An electron in Hf⁷¹⁺ is to test a weak repulsive potential confined to a thin spherical shell. We need two bound states of equal energy but opposite $\kappa$ (−1 for s, +1 for p₁/₂), and a shell radius that raises the p level while hardly touching the s level. The specification is that the radial density at the shell be at most 10% of its peak for s, and at least 50% of its peak for p. Choose the energy, then choose the radius from the numbered marks.

The curves solve the Dirac equation for a point nucleus. $P$ and $Q$ are the radial parts of the wave's upper and lower components, and the radial density is $P^2+Q^2$. Each curve starts at the nucleus, at $(0,0)$, and follows the wave outwards.

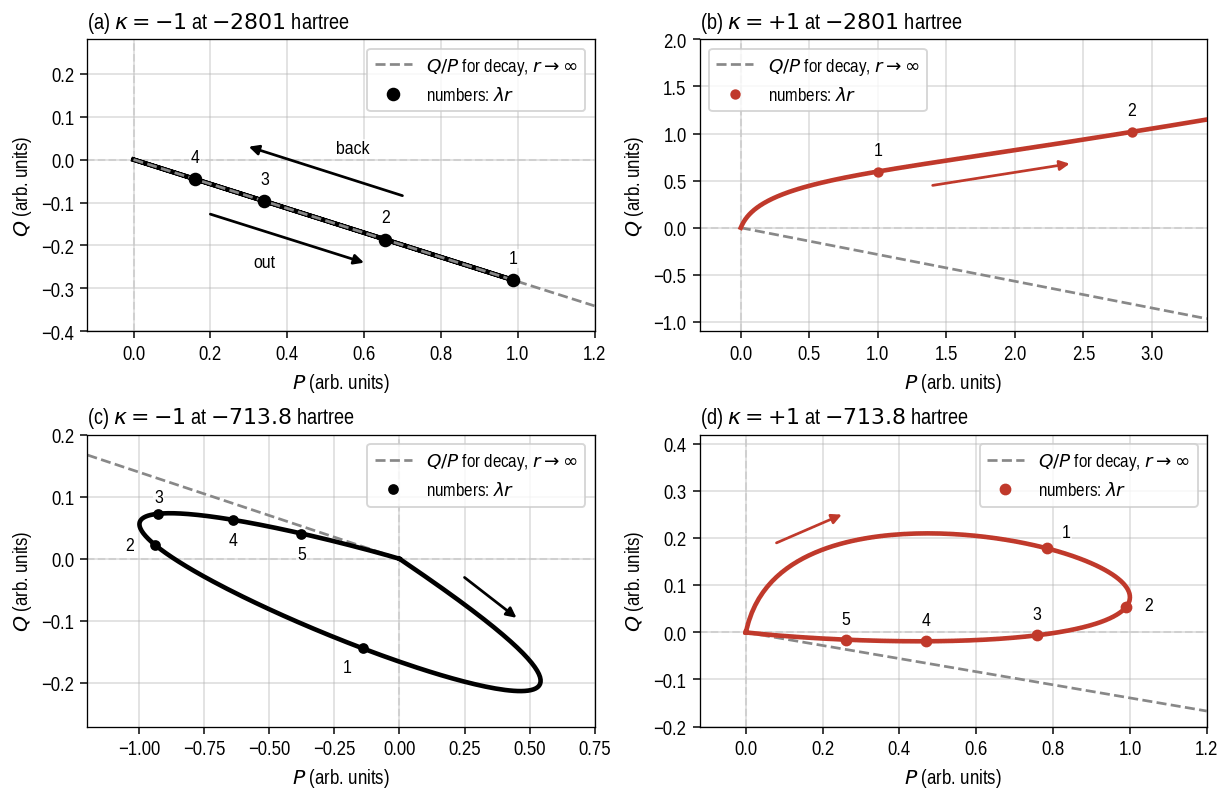

**Energy.** A bound wave must return to $(0,0)$ far from the nucleus. In the top row only the black curve does; the red one keeps growing. In the bottom row both return, so choose −713.8 hartree. (In the real ion, the nucleus's finite size alone separates this pair by about 3.5 eV.)

**Radius.** The decay constant $\lambda$ depends only on energy, so equal marks in (c) and (d) mean equal radii. Follow the s electron in (c) to mark 1:

$$P^2+Q^2\approx(-0.14)^2+(-0.14)^2\approx0.04$$

Its peak, near the far left of the loop, is about 1, so the shell meets 4% of it. The same sum at mark 1 in (d) gives about 64% of the p peak. No other mark meets both demands.

**Choice:** $\lambda r=1$. With $\lambda=37.4$ per bohr, $r\approx0.027$ bohr, or 1.4 pm. The margins are 6 percentage points for s and 14 for p.

**Could the s share be tuned to zero?** Move the shell slightly inwards, to where the black loop crosses $P=0$. Read $Q$ there and square it: nearly 3% of the peak remains. A nonrelativistic 2s electron has zero density at its node; here the lower component keeps the node filled.